# Escaping metal versus ionised flux fraction

Take a sputtered metal of which a fraction $\alpha$ is ionised near the target, while a fraction $\beta$ of the ions is drawn back. If ions and neutrals share the same onward transport, the ionised fraction of the flux at the substrate is

$$F=\frac{\alpha(1-\beta)}{1-\alpha\beta},$$

and the fraction of sputtered metal that escapes the target region is

$$\eta=1-\alpha\beta=\frac{1-\beta}{1-\beta+\beta F}.$$

At fixed $\beta>0$, a larger $F$ costs escaping metal. A weakened magnetic field that lowers $\beta$ moves the target to a more favourable trade-off curve. This page derives both statements and applies them to a model copper target.

## Premises and conventions

The *target region* is the plasma volume next to the target in which sputtered atoms can be ionised. We count metal particles, so an ion counts once whatever its charge. The premises are:

1. Every sputtered atom either leaves the region as a neutral or is ionised inside it.
2. Every metal ion either returns to the target or leaves the region as an ion. Ions do not recombine in the gas, and neutrals do not return.
3. A returning ion ends its path at the target. Any atom it ejects is a new sputtered atom and is counted afresh.
4. Outside the region there is no further ionisation or recombination. An escaping ion and an escaping neutral have the same probability $\xi>0$ of reaching the substrate and being counted there.

Let $N_s$ be the number of atoms sputtered in one pulse, $N_i$ the number of these that are ionised, and $N_r$ the number of ions that return. The count continues until all these particles have left the region or returned. Define

$$\alpha=\frac{N_i}{N_s},\qquad \beta=\frac{N_r}{N_i},\qquad 0<\alpha\le 1,\quad 0\le\beta<1 .$$

These definitions also cover probabilities that vary during the pulse. Let $s(t)$ be the emission rate, $a(t)$ the probability that an atom emitted at $t$ is ionised, and $b(t)$ the probability that the resulting ion returns. Then

$$N_s=\int s\,dt,\qquad N_i=\int s\,a\,dt,\qquad N_r=\int s\,a\,b\,dt .$$

Thus $\alpha$ is an average weighted by emission, and $\beta$ is an average weighted by ion production. The fraction $F$ below is likewise a ratio of pulse totals.

## Step 1: follow the atoms

By definition $N_i=\alpha N_s$ and $N_r=\beta N_i=\alpha\beta N_s$. Premises 1 and 2 then give three final outcomes:

| Outcome | Number per sputtered atom |
|---|---|
| leaves as a neutral | $1-\alpha$ |
| leaves as an ion | $\alpha(1-\beta)$ |
| returns as an ion | $\alpha\beta$ |

The entries add up to 1, so no atom is lost or counted twice. The escaping fraction is the sum of the first two:

$$\eta=(1-\alpha)+\alpha(1-\beta)=1-\alpha\beta. \tag{1}$$

## Step 2: form the ionised flux fraction

By premise 4, the substrate receives $\xi\alpha(1-\beta)N_s$ ions and $\xi(1-\alpha)N_s$ neutrals. Therefore

$$F=\frac{\xi\alpha(1-\beta)N_s}{\xi\alpha(1-\beta)N_s+\xi(1-\alpha)N_s}
=\frac{\alpha(1-\beta)}{1-\alpha\beta}. \tag{2}$$

The common factor $\xi N_s$ cancels. This is where equal onward transport enters.

If the probabilities differ, write $r=\xi_i/\xi_n$ for their ratio, ions to neutrals. With $F$ still denoting the fraction at the exit of the target region, the substrate sees

$$F_{\rm sub}=\frac{rF}{1-F+rF}.$$

For $r=1$ this reduces to $F_{\rm sub}=F$. For other values of $r$, a substrate reading must first be converted to $F$ before it is used in the trade-off formula.

## Step 3: eliminate the ionisation probability

Multiply equation (2) by its denominator, which is positive because $\alpha\beta<1$:

$$F-\alpha\beta F=\alpha-\alpha\beta .$$

Collect the terms in $\alpha$:

$$F=\alpha\,(1-\beta+\beta F),\qquad
\alpha=\frac{F}{1-\beta+\beta F}. \tag{3}$$

The division is allowed because $1-\beta>0$ and $\beta F\ge 0$. Insert (3) into (1):

$$\eta=1-\frac{\beta F}{1-\beta+\beta F}
=\frac{1-\beta+\beta F-\beta F}{1-\beta+\beta F}
=\frac{1-\beta}{1-\beta+\beta F}. \tag{4}$$

This is the trade-off between escaping metal and ionised flux fraction.

## Reading the trade-off

Taking the reciprocal of (4) gives a straight line in $F$:

$$\frac{1}{\eta}=1+\frac{\beta}{1-\beta}\,F. \tag{5}$$

Equation (5) can be read as a count. For every ion that escapes, $\beta/(1-\beta)$ ions return. One escaping metal particle contains on average $F$ ions, so it is accompanied by $\beta F/(1-\beta)$ returned ions. The right-hand side is the number of atoms that must be sputtered for one to escape.

At fixed $\beta$, differentiation of (4) gives

$$\frac{\partial\eta}{\partial F}=-\frac{\beta(1-\beta)}{(1-\beta+\beta F)^2},\qquad
\frac{\partial^2\eta}{\partial F^2}=\frac{2\beta^2(1-\beta)}{(1-\beta+\beta F)^3}.$$

For $\beta>0$ the slope is negative and the curve is convex. It falls from $\eta=1$ in the limit $F\to0$ to $\eta=1-\beta$ at $F=1$, and an equal increase in $F$ costs less escaping metal at larger $F$.

The number of escaping ions per sputtered atom is $\eta F$. Its slope at fixed $\beta$ is

$$\frac{\partial(\eta F)}{\partial F}=\frac{(1-\beta)^2}{(1-\beta+\beta F)^2}=\eta^2>0 .$$

More ionisation therefore delivers more ions even as the total metal flux per sputtered atom falls. The loss is on the neutral side, where $\eta(1-F)=1-\alpha$.

## Finding both probabilities from two readings

The relation $\eta(1-F)=1-\alpha$ gives $\alpha$ directly. Equation (1) then gives $\beta=(1-\eta)/\alpha$. Hence

$$\alpha=1-\eta(1-F),\qquad
\beta=\frac{1-\eta}{1-\eta(1-F)}. \tag{6}$$

A pair of readings $(F,\eta)$ with $0<F\le1$ and $0<\eta\le1$ thus fixes both probabilities.

## What a weakened field can gain

We represent the weakened field by new probabilities $\alpha'$ and $\beta'$, with $0<\beta'<\beta$. That the return probability falls is a premise of this comparison. Let $0<\alpha<1$, so that $0<F<1$.

First keep $F$ fixed. From (4),

$$\left(\frac{\partial\eta}{\partial\beta}\right)_F=-\frac{F}{(1-\beta+\beta F)^2}<0 ,$$

so a lower return probability raises the escaping fraction at the same ionised flux fraction.

Now let the ionisation probability change too. Two conditions decide whether both quantities improve.

**Larger ionised flux fraction.** At fixed $\beta'$, equation (2) gives

$$\frac{\partial F'}{\partial\alpha'}=\frac{1-\beta'}{(1-\alpha'\beta')^2}>0 .$$

Thus $F'$ exceeds the old $F$ exactly when $\alpha'$ exceeds the value that equation (3) assigns to $F$ at $\beta'$.

**Larger escaping fraction.** By (1), $\eta'>\eta$ means $\alpha'\beta'<\alpha\beta$.

Together, with $\alpha'\le1$, the conditions are

$$\frac{F}{1-\beta'+\beta'F}<\alpha'<\frac{\alpha\beta}{\beta'} . \tag{7}$$

This window contains the old value $\alpha$. The upper bound exceeds $\alpha$ because $\beta/\beta'>1$. The lower bound equals $\alpha$ when $\beta'=\beta$, and its derivative with respect to $\beta'$ is

$$\frac{F(1-F)}{(1-\beta'+\beta'F)^2}>0,$$

so it drops below $\alpha$ when $\beta'$ drops below $\beta$. Weakening the field can therefore improve both quantities even if it also lowers the ionisation probability, provided $\alpha'$ stays above the lower bound.

## Escaping fraction and absolute rate

The fraction $\eta$ is counted per sputtered atom, including atoms ejected by returning metal ions. To see what this means for the absolute rate, suppose that gas ions eject $N_0$ atoms, that each returning metal ion ejects $Y$ atoms on average, and that every generation has the same $\alpha$ and $\beta$. Each generation is then $Y\alpha\beta$ times as large as the previous one. For $Y\alpha\beta<1$ the geometric series gives

$$N_s=\frac{N_0}{1-Y\alpha\beta},\qquad
\frac{\eta N_s}{N_0}=\frac{1-\alpha\beta}{1-Y\alpha\beta}. \tag{8}$$

With $q=\alpha\beta$, the derivative of the last ratio with respect to $q$ is $(Y-1)/(1-Yq)^2$. At fixed $N_0$ and $Y$, more ion return thus lowers the escaping number if $Y<1$ and raises it if $Y>1$. Equation (4) compares absolute escaping numbers directly when $N_s$ is the same in both cases.

## Numerical illustration: copper target with a weakened field

Consider a model copper target at two magnetic field strengths. The comparison is made for the same number of sputtered atoms, $N_s=$ 1000, and the same $\xi$. At the original field the given readings are $F=$ 0.30 and $\eta=$ 0.25. Equation (6) yields

$$\alpha=1-0.25\,(1-0.30)=0.825,\qquad
\beta=\frac{1-0.25}{0.825}=0.909.$$

For the weakened field we take the assumed values $\beta'=$ 0.80 and $\alpha'=$ 0.75. Both probabilities are lower than before. The window (7) becomes

$$0.682<\alpha'<0.938,$$

and the assumed $\alpha'$ lies inside it. Both quantities must therefore improve. Equations (2) and (4) give

$$F'=\frac{0.75\,(1-0.80)}{1-0.75\times 0.80}=0.375,\qquad
\eta'=\frac{1-0.80}{1-0.80+0.80\times 0.375}=0.400.$$

The full account of the sputtered copper atoms is:

| Outcome | Original field | Weakened field |
|---|---|---|
| ionised in the target region | 825 | 750 |
| returned as ions | 750 | 600 |
| escaped as ions | 75 | 150 |
| escaped as neutrals | 175 | 250 |
| total escaped | 250 | 400 |

Fewer atoms are ionised in the weakened field, yet more ions escape, because a smaller share of them returns.

The change can be split into two steps. Lowering the return probability to $\beta'$ while holding $F$ at 0.30 would raise the escaping fraction from 0.25 to 0.455. Moving along the new trade-off curve to $F'=$ 0.375 then spends part of this gain and leaves $\eta'=$ 0.400. Overall, for equal numbers of sputtered atoms, the metal flux to the substrate of this model target rises by a factor of 1.60, and its ion flux rises by a factor of 2.

$F$ runs from 0 to 1 along the two trade-off curves of equation (4), with the return probability held at $\beta=$ 0.909 for the original field and $\beta'=$ 0.80 for the weakened one. The points mark the two steps: a vertical rise from the lower curve to the upper one at fixed $F$, then a shorter descent along the upper curve to the larger $F'$.

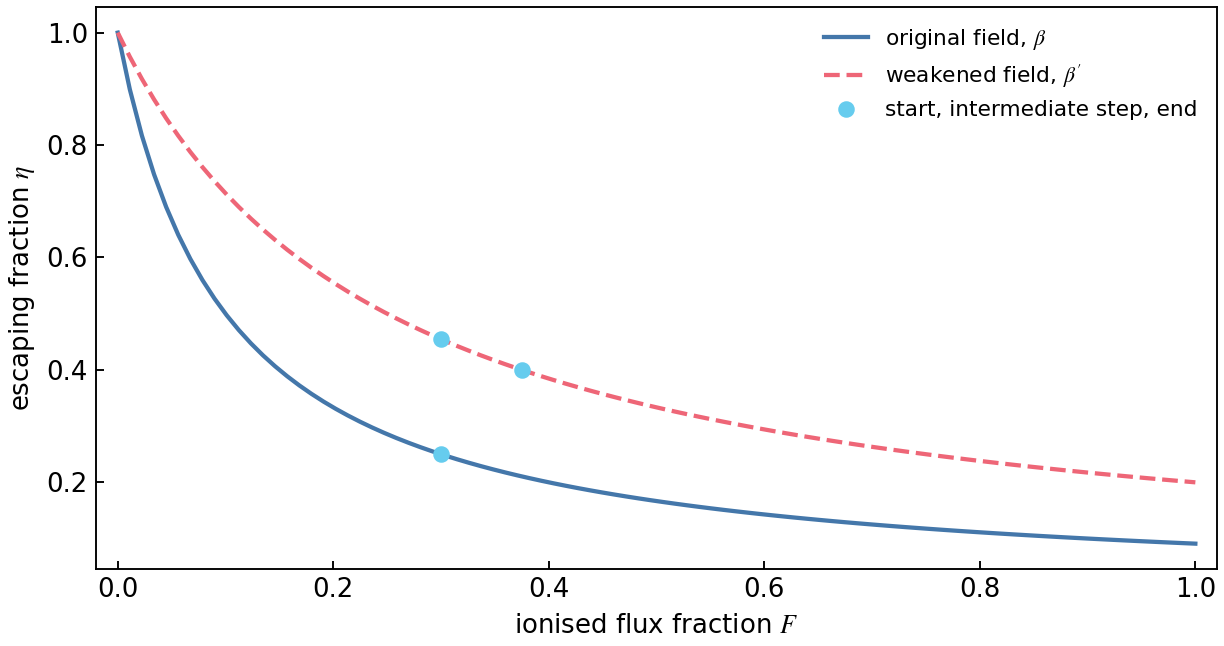

